# Minimum metal-ion supply from an amphoteric hydroxide

A solid hydroxide $\mathrm{M(OH)_2}$ of a divalent metal dissolves in acid as the cation $\mathrm{M^{2+}}$ and in alkali as the anion $\mathrm{M(OH)_3^-}$. The problems below find the acidity at which the sum of the two is least, and apply the result to nickel hydroxide on nickel exposed by pores in a gold layer.

**Premises and conventions.** The solid is present in excess and in equilibrium with the solution. The two ions named are the dissolved forms of the metal that the model contains. The solution is dilute and ideal, so activities equal concentrations divided by $c^\circ = 1$ mol/L; the activities of water and of the solid are 1. All concentrations in formulas are divided by $c^\circ$ and are therefore pure numbers:

- $H$ for the protons, with $\mathrm{pH} = -\log_{10} H$,
- $W$ for the hydroxide ions,
- $c_+$ for $\mathrm{M^{2+}}$ and $c_-$ for $\mathrm{M(OH)_3^-}$,
- $S = c_+ + c_-$ for the total solubility.

The temperature is fixed, so the equilibrium constants are constants.

## Problem 1: The two branches of solubility

Three equilibria hold:

$$\mathrm{M(OH)_2(s) \rightleftharpoons M^{2+} + 2\,OH^-},\qquad K_s = c_+W^2,$$

$$\mathrm{M(OH)_2(s) + OH^- \rightleftharpoons M(OH)_3^-},\qquad K_3 = \frac{c_-}{W},$$

$$\mathrm{H_2O \rightleftharpoons H^+ + OH^-},\qquad K_w = HW.$$

Express $c_+$ and $c_-$ through $H$.

### Solution

The third equilibrium gives $W = K_w/H$. Inserted in the first, it yields

$$c_+ = \frac{K_s}{W^2} = \frac{K_s}{K_w^2}\,H^2 .$$

Inserted in the second, it yields

$$c_- = K_3W = \frac{K_3K_w}{H} .$$

Hence

$$c_+ = AH^2,\qquad c_- = \frac{B}{H},\qquad A = \frac{K_s}{K_w^2},\qquad B = K_3K_w .$$

The cationic branch rises with acidity and the anionic branch falls with it. The exponents 2 and $-1$ are the charges of the two ions, a fact that Problem 4 uses.

## Problem 2: The least solubility

Find the proton concentration $H_0$ at which $S(H) = AH^2 + B/H$ is least for $H>0$, the value $S_{\min}$ there, and the shares of the two ions. Show that the minimum is global.

### Solution

The derivative is

$$\frac{dS}{dH} = 2AH - \frac{B}{H^2} .$$

It vanishes where $2AH^3 = B$, so

$$H_0 = \left(\frac{B}{2A}\right)^{1/3} .$$

Dividing $2AH_0^3 = B$ by $H_0$ gives $B/H_0 = 2AH_0^2$. This is the statement

$$c_-(H_0) = 2\,c_+(H_0),$$

so the anion holds two thirds of the dissolved metal and the cation one third. The total is

$$S_{\min} = AH_0^2 + 2AH_0^2 = 3AH_0^2 = 3\left(\frac{AB^2}{4}\right)^{1/3} .$$

To show that no other $H$ does better, let $x = H/H_0$. Then $AH^2 = AH_0^2x^2$ and $B/H = 2AH_0^2/x$, which gives

$$\frac{S}{S_{\min}} = \frac13\left(x^2 + \frac2x\right).$$

Subtracting 1 and factorising,

$$\frac{S}{S_{\min}} - 1 = \frac{x^3 - 3x + 2}{3x} = \frac{(x-1)^2(x+2)}{3x} .$$

For $x>0$ the right side is never negative, and it is zero at $x=1$ alone. The minimum is global and unique.

The constants of Problem 1 put the result in another form. Since $AB^2 = K_sK_3^2$,

$$S_{\min} = 3\left(\frac{K_sK_3^2}{4}\right)^{1/3},\qquad W_0 = \frac{K_w}{H_0} = \left(\frac{2K_s}{K_3}\right)^{1/3} .$$

At given $K_s$ and $K_3$, the ionic product of water affects neither the least solubility nor the hydroxide concentration $W_0$ at which it occurs. It enters when $W_0$ is converted to a pH.

## Problem 3: The pH window around the minimum

A solubility of up to $r$ times the minimum is tolerated, with $r>1$. Find the interval of $H$ that meets this limit. Compare a step of one pH unit to either side of the minimum.

### Solution

The function $g(x) = (x^2 + 2/x)/3$ has the derivative $g' = 2(x - 1/x^2)/3$. It falls for $0<x<1$, rises for $x>1$, and grows without bound at both ends. For $r>1$ the equation $g(x)=r$ therefore has two positive roots, one on each side of $x=1$. They solve

$$x^3 - 3rx + 2 = 0 .$$

Set $x = 2\sqrt r\cos\theta$. With $4\cos^3\theta - 3\cos\theta = \cos 3\theta$ the cubic becomes

$$2r^{3/2}\cos3\theta + 2 = 0,\qquad \cos 3\theta = -r^{-3/2} .$$

Let

$$\theta_r = \tfrac13\arccos\!\left(-r^{-3/2}\right),$$

which lies between $\pi/6$ and $\pi/3$. The two positive roots are

$$x_a = 2\sqrt r\cos\theta_r,\qquad x_b = 2\sqrt r\cos\!\left(\theta_r - \frac{2\pi}{3}\right).$$

The third choice of angle, $\theta_r - 4\pi/3$, has a negative cosine and gives the negative root. Since $\theta_r < \pi/3$, the first root exceeds $\sqrt r$ and is the acid edge; $x_b$ is the alkaline edge. The tolerated interval is $x_bH_0\le H\le x_aH_0$, and its width in pH is $\log_{10}(x_a/x_b)$.

For $r =$ 2 the edges are $x_a =$ 2.26 and $x_b =$ 0.340, and the window is 0.823 pH units wide. This width contains neither $A$ nor $B$: every hydroxide that meets the premises has the same one.

A step of one pH unit to the alkaline side means $x = 1/10$ and multiplies the solubility by 6.67. A step of one unit to the acid side means $x=10$ and multiplies it by 33.4. The acid step costs more, because the cationic branch is quadratic in $H$ while the anionic one goes as $1/H$.

## Problem 4: The charge carried by the dissolved metal

Show that the minimum is the point at which the dissolved metal carries no net charge. Relate the slope of $\log_{10}S$ against pH to the mean charge per dissolved metal ion.

### Solution

In units of the elementary charge, the charge concentration of the dissolved metal is $Q = 2c_+ - c_-$. On the other hand,

$$H\frac{dS}{dH} = 2AH^2 - \frac BH = 2c_+ - c_- = Q .$$

The factor 2 from the derivative of $H^2$ is the charge of the cation, and the factor $-1$ from the derivative of $1/H$ is that of the anion. Thus $dS/dH = 0$ and $Q=0$ are the same condition. Two singly charged anions balance one doubly charged cation, which explains the ratio found in Problem 2.

Let $\bar z = Q/S$ be the mean charge per dissolved metal ion. Since $\ln H = -\mathrm{pH}\,\ln 10$,

$$\frac{d\log_{10}S}{d\,\mathrm{pH}} = -\frac{d\ln S}{d\ln H} = -\frac{H}{S}\frac{dS}{dH} = -\bar z .$$

When the cation dominates, $\bar z\to2$ and the solubility falls by two decades per pH unit. When the anion dominates, $\bar z\to-1$ and it rises by one decade per pH unit.

## Problem 5: The pH that the hydroxide sets by itself

Pure water stands on the hydroxide. No ions are present other than $\mathrm{H^+}$, $\mathrm{OH^-}$ and the two metal ions. Find the equation for the proton concentration $H_w$ that results, and decide whether the system settles at its least solubility.

### Solution

Electroneutrality requires

$$2c_+ + H = W + c_- .$$

With $W = K_w/H$ and the two branches, multiplication by $H$ gives

$$f(H) = 2AH^3 + H^2 - K_w - B = 0 .$$

For $H>0$ the function $f$ increases steadily from $-(K_w+B)$ without bound, so it has one positive root $H_w$. Its position follows from two trial values. With $2AH_0^3 = B$,

$$f(H_0) = H_0^2 - K_w,$$

$$f\!\left(\sqrt{K_w}\right) = 2AK_w^{3/2} - B = 2\left(K_w^{3/2} - H_0^3\right)A .$$

If $H_0$ differs from $\sqrt{K_w}$, the two values have opposite signs. The root then lies strictly between $H_0$ and the neutral point $\sqrt{K_w}$. The water settles at the least solubility if and only if $H_0 = \sqrt{K_w}$; otherwise it dissolves more metal than the minimum.

Problem 4 gives the reason. At $H_0$ the metal ions balance each other's charge, so protons and hydroxide ions must balance as well, and that happens at the neutral point.

For evaluation let $y = H_w/H_0$ and divide $f=0$ by $B$. With $2AH_0^3/B = 1$ and $K_w/B = 1/K_3$,

$$y^3 + \eta y^2 = 1 + \frac1{K_3},\qquad \eta = \frac{H_0^2}{B} .$$

## Problem 6: Nickel hydroxide at the bottom of a pore

A gold layer on nickel has pores that reach the nickel, and the exposed metal is covered by nickel hydroxide. The film is treated as a model hydroxide with the assumed constants $K_s =$ 10⁻¹⁵, $K_3 =$ 10⁻⁵ and $K_w =$ 10⁻¹⁴. Find the pH of least solubility, the concentrations there, and the pH window for at most 2 times the minimum. Compare with pure water that fills the pores and reaches equilibrium with the hydroxide; the metals themselves take no part in the reactions.

### Solution

Problem 1 gives $A =$ 1.00 × 10¹³ and $B =$ 1.00 × 10⁻¹⁹. Problem 2 then gives $H_0 =$ 1.71 × 10⁻¹¹, or pH 10.77. The concentrations at this point are

- 2.92 × 10⁻⁹ mol/L of $\mathrm{Ni^{2+}}$,
- 5.85 × 10⁻⁹ mol/L of $\mathrm{Ni(OH)_3^-}$,
- 8.77 × 10⁻⁹ mol/L in total.

The window of Problem 3 reaches from pH 10.41 to pH 11.24.

For pure water, the scaled equation of Problem 5 has $\eta =$ 0.00292 and the root $y =$ 46.4. The water settles at pH 9.10, between the neutral point at pH 7.00 and the minimum. Its total dissolved nickel is 6.30 × 10⁻⁶ mol/L, which is 718 times the least value. In this model, the hydroxide makes the water alkaline but does not bring it to the minimum.

The pH is varied in the figure, which shows the total solubility $S$ and the concentrations of the two nickel ions at fixed $K_s =$ 10⁻¹⁵, $K_3 =$ 10⁻⁵ and $K_w =$ 10⁻¹⁴. The total follows the steep cationic branch on the acid side and the flatter anionic branch on the alkaline side, with its minimum slightly to the alkaline side of their crossing. Pure water settles on the cationic side, at pH 9.10, far above the least solubility.

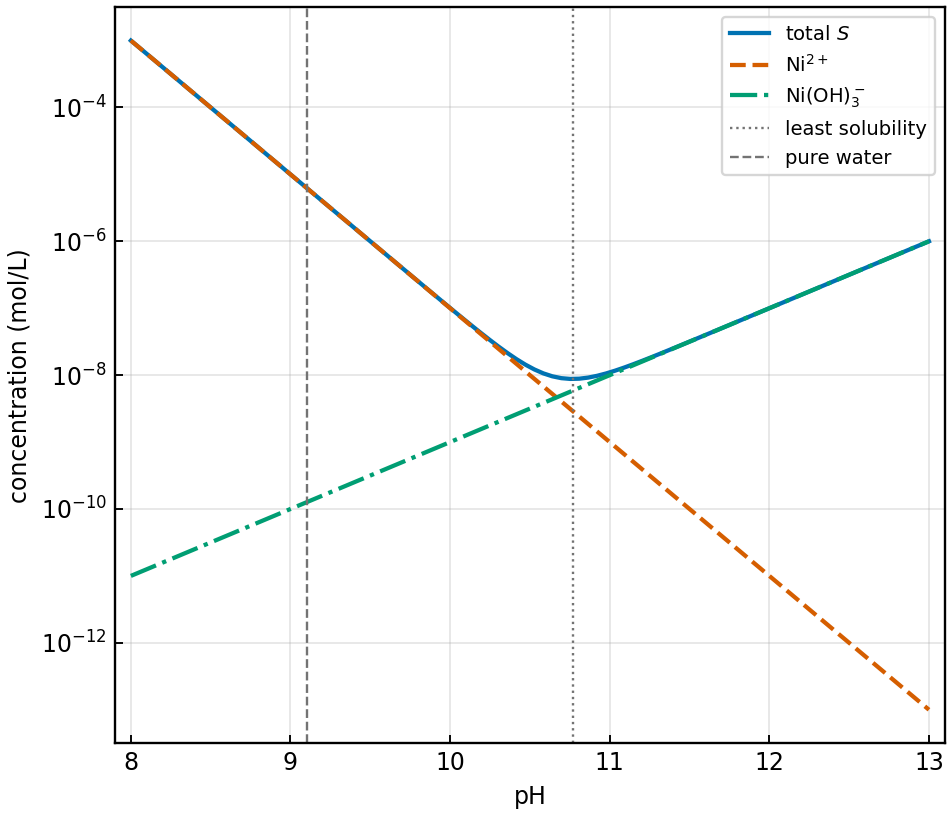

These numbers follow from the assumed constants and belong to the model.

## Problem 7: The least supply of nickel through porous gold

The gold of Problem 6 is 50 nm thick. Its pores are straight, run perpendicular to the surface, and take up an assumed fraction $p =$ 10⁻⁴ of the area. They are filled with an electrolyte that fixes the pH, does not bind nickel, and carries enough inert ions for the electric field in the pores to be set to zero. Both nickel ions have the assumed diffusion coefficient $D =$ 10⁻⁹ m²/s. The solution at the pore bottom stays saturated, and the nickel concentration at the pore mouth is held at zero. Find the steady nickel supply per unit area of the gold surface, its minimum over pH, and its values at pH 9 and pH 12.

### Solution

Let $z$ run from the pore bottom at $z=0$ to the mouth at $z=L$, and let $c(z)$ be the total concentration of dissolved nickel, with its unit. Conversion between the two ions leaves $c$ unchanged. Since both diffuse with the same $D$ and there is neither field nor flow, the steady state obeys

$$D\frac{d^2c}{dz^2} = 0,\qquad c(0) = c^\circ S,\qquad c(L) = 0 .$$

The solution is $c = c^\circ S(1 - z/L)$. The flux inside a pore is $-D\,dc/dz = Dc^\circ S/L$. Multiplication by the pore fraction gives the supply per area of gold surface,

$$J = \frac{pDc^\circ}{L}\,S(H) = \frac{pDc^\circ}{L}\left(AH^2 + \frac BH\right).$$

The prefactor does not depend on pH, so the supply is least where the solubility is least:

$$J_{\min} = \frac{3pDc^\circ}{L}\,AH_0^2,\qquad H_0 = \left(\frac{B/A}{2}\right)^{1/3} .$$

The model gives $J_{\min} =$ 1.75 × 10⁻¹¹ mol/(m² s), or 1.06 × 10⁹ nickel ions per cm² and second. The three pH values compare as follows.

| pH | $\mathrm{Ni^{2+}}$ (mol/L) | $\mathrm{Ni(OH)_3^-}$ (mol/L) | $J$ (mol/(m² s)) | $J/J_{\min}$ |
|---|---|---|---|---|
| 9 | 1.00 × 10⁻⁵ | 1.00 × 10⁻¹⁰ | 2.00 × 10⁻⁸ | 1140 |
| 10.77 | 2.92 × 10⁻⁹ | 5.85 × 10⁻⁹ | 1.75 × 10⁻¹¹ | 1 |
| 12 | 1.00 × 10⁻¹¹ | 1.00 × 10⁻⁷ | 2.00 × 10⁻¹⁰ | 11.4 |

At pH 9 the cation carries most of the supply, and at pH 12 the anion does. At the minimum the anion carries two thirds of it. Because $J$ is proportional to $S$, the window found in Problem 6 also holds for the supply: between pH 10.41 and pH 11.24 it stays within 2 times $J_{\min}$.

Thicker gold or a smaller pore fraction lowers $J$ at every pH by the same factor and leaves $H_0$ where it is. Under the stated premises, the pH of least supply is set by the hydroxide equilibria, and the geometry of the gold enters the supply through the factor $p/L$.